# Source-line bounce when the cell current responds to the bounce

## Statement

A source line of resistance $r$ per length runs between two grounded straps at $x=0$ and $x=L$. The cells inject a current $i$ per length, and the bounce $V(x)$ is the potential of the line above the straps. For a uniform injection $i=i_0$ the peak and mean bounce are

$$V_{\max}^{(0)}=\frac{r i_0L^2}{8},\qquad \bar V^{(0)}=\frac{r i_0L^2}{12},$$

so halving the strap pitch divides both by four.

The assumption examined here is that the injection is independent of the bounce. Replace it by the linear law

$$i=i_0-gV,\qquad g>0 .$$

The correction is then governed by the dimensionless number $\varepsilon=rgL^2$:

$$V_{\max}=V_{\max}^{(0)}\left(1-\frac{5\varepsilon}{48}+\delta_{\rm p}\right),\qquad \bar V=\bar V^{(0)}\left(1-\frac{\varepsilon}{10}+\delta_{\rm m}\right). \tag{1}$$

For every $\varepsilon>0$ the remainders obey

$$0\le\delta_{\rm p}\le\frac{61\varepsilon^2}{5760},\qquad 0\le\delta_{\rm m}\le\frac{17\varepsilon^2}{1680}. \tag{2}$$

To first order in $\varepsilon$, evaluated at the longer pitch, halving the pitch gains less than a factor of four:

$$\frac{V_{\max}(L)}{V_{\max}(L/2)}\simeq4\left(1-\frac{5\varepsilon}{64}\right),\qquad \frac{\bar V(L)}{\bar V(L/2)}\simeq4\left(1-\frac{3\varepsilon}{40}\right). \tag{3}$$

The premises are a steady state, constant $r$, straps of zero resistance, and identical conducting cells that follow the linear law, with their current spread continuously along the line.

## Where the assumption enters

Let $J(x)$ be the line current in the $+x$ direction. Ohm's law gives $dV/dx=-rJ$ and charge conservation gives $dJ/dx=i$, so

$$\frac{d^2V}{dx^2}=-r\,i,\qquad V(0)=V(L)=0. \tag{4}$$

The assumption enters when the right side is treated as a constant. Two integrations then give the parabola $V=ri_0x(L-x)/2$, with the peak and mean stated above.

The line, however, is the source terminal of each cell. At fixed gate, drain and body potentials, a bounce $V$ lowers each of $V_{GS}$, $V_{DS}$ and $V_{BS}$ by $V$. By the chain rule the cell current is, to first order in $V$,

$$I=I_0-GV,\qquad G=\frac{\partial I}{\partial V_{GS}}+\frac{\partial I}{\partial V_{DS}}+\frac{\partial I}{\partial V_{BS}},$$

where $I_0$ and the derivatives are taken at zero bounce. For a cell pitch $a$ this is the linear law with $i_0=I_0/a$ and $g=G/a$.

## Proof

**First correction.** Put $s=x/L$ and $u=V/(ri_0L^2)$, and let primes denote $d/ds$. Equation (4) becomes

$$u''=-1+\varepsilon u,\qquad u(0)=u(1)=0. \tag{5}$$

Insert $u=u_0+\varepsilon u_1+\varepsilon^2u_2+\dots$ and compare powers of $\varepsilon$. This gives $u_0''=-1$, $u_1''=u_0$ and $u_2''=u_1$, with each function vanishing at both straps. The solutions are

$$u_0=\frac{s(1-s)}{2},\qquad u_1=-\frac{s-2s^3+s^4}{24},\qquad u_2=\frac{3s-5s^3+3s^5-s^6}{720}.$$

Their values at $s=1/2$ are $1/8$, $-5/384$ and $61/(2^6\cdot 6!)$. Their means over the span are $1/12$, $-1/120$ and $17/(4\cdot 7!)$. Dividing the second entry of each list by the first gives the coefficients $-5/48$ and $-1/10$ in (1).

Halving $L$ divides the uniform-injection values by four and replaces $\varepsilon$ by $\varepsilon/4$. Each ratio in (3) therefore carries three quarters of the corresponding coefficient in (1).

**Closed form.** Equation (5) is solved by

$$u=\frac1\varepsilon\left[1-\frac{\cosh\left(\sqrt\varepsilon\,(s-\tfrac12)\right)}{\cosh(\sqrt\varepsilon/2)}\right],$$

which is nonnegative on the span and peaks at its midpoint. Hence

$$V_{\max}=\frac{i_0}{g}\left[1-\frac{1}{\cosh(\sqrt\varepsilon/2)}\right],\qquad \bar V=\frac{i_0}{g}\left[1-\frac{2}{\sqrt\varepsilon}\tanh\frac{\sqrt\varepsilon}{2}\right]. \tag{6}$$

**Remainder.** A function that vanishes at both ends of an interval is nonpositive if it is convex and nonnegative if it is concave. Apply this three times, with $w=u-u_0-\varepsilon u_1$:

1. $(u-u_0)''=\varepsilon u\ge0$, so $u\le u_0$.
2. $w''=\varepsilon(u-u_0)\le0$, so $w\ge0$.
3. $(w-\varepsilon^2u_2)''=\varepsilon w\ge0$, so $w\le\varepsilon^2u_2$.

Taking the midpoint value and the mean of $0\le w\le\varepsilon^2u_2$, and dividing by $1/8$ and $1/12$ respectively, proves (2). The parabola is thus an upper bound on the bounce, and the first-order profile is a lower bound.

Taking the midpoint value of $0\le w\le\varepsilon^2u_2$ brackets the peak bounce, as the plot of $V_{\max}/V_{\max}^{(0)}$ against $\varepsilon$ shows. The closed form (6) falls steadily below the uniform-injection value and stays between the first-order line and the second-order curve, which adds the largest remainder allowed by (2). The bracket widens as $\varepsilon^2$, but the three curves still nearly coincide at the marked $\varepsilon=0.512$ of the model line in the next section.

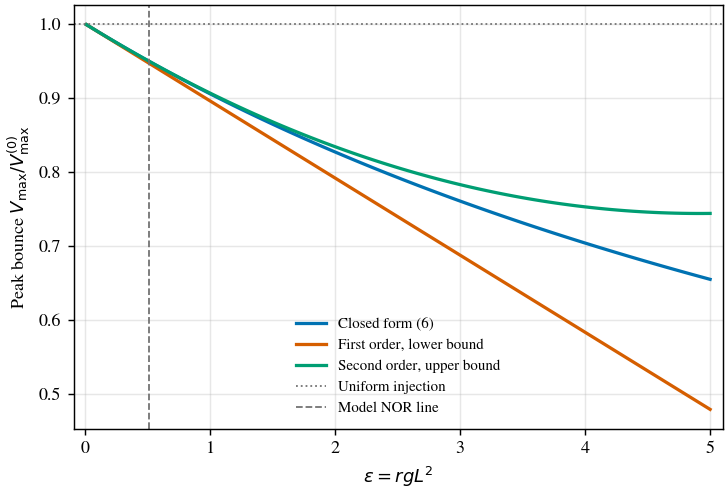

## Size in a NOR source line

Take a model diffused line strapped every $N=16$ cells, so that $L=Na$. The assumed parameters are a line resistance per cell pitch $R_c=ra=100$ Ω, a cell current $I_0=30$ µA and a cell conductance $G=20$ µA/V. The cell pitch cancels:

$$ri_0L^2=N^2R_cI_0,\qquad \varepsilon=N^2R_cG=0.512.$$

At half the strap pitch, $\varepsilon=0.128$. The model gives the following values.

| Bounce | Cells between straps | Uniform injection (mV) | First order (mV) | Closed form (6) (mV) |
|---|---|---|---|---|
| Peak | 16 | 96.00 | 90.88 | 91.13 |
| Mean | 16 | 64.00 | 60.72 | 60.88 |
| Peak | 8 | 24.00 | 23.68 | 23.68 |
| Mean | 8 | 16.00 | 15.80 | 15.80 |

With straps every 16 cells, the first correction lowers the peak by 5.33 %, or 5.12 mV, and the mean by 5.12 %. The remainder in the peak is 0.253 mV, within the bound of 0.267 mV from (2). The reduction comes from the current that the cells lose, which at the midpoint is the fraction $GV_{\max}/I_0=6.08$ % of $I_0$.

By (3), halving the pitch to 8 cells divides the peak by 3.840 and the mean by 3.846. The closed forms (6) give 3.848 and 3.854.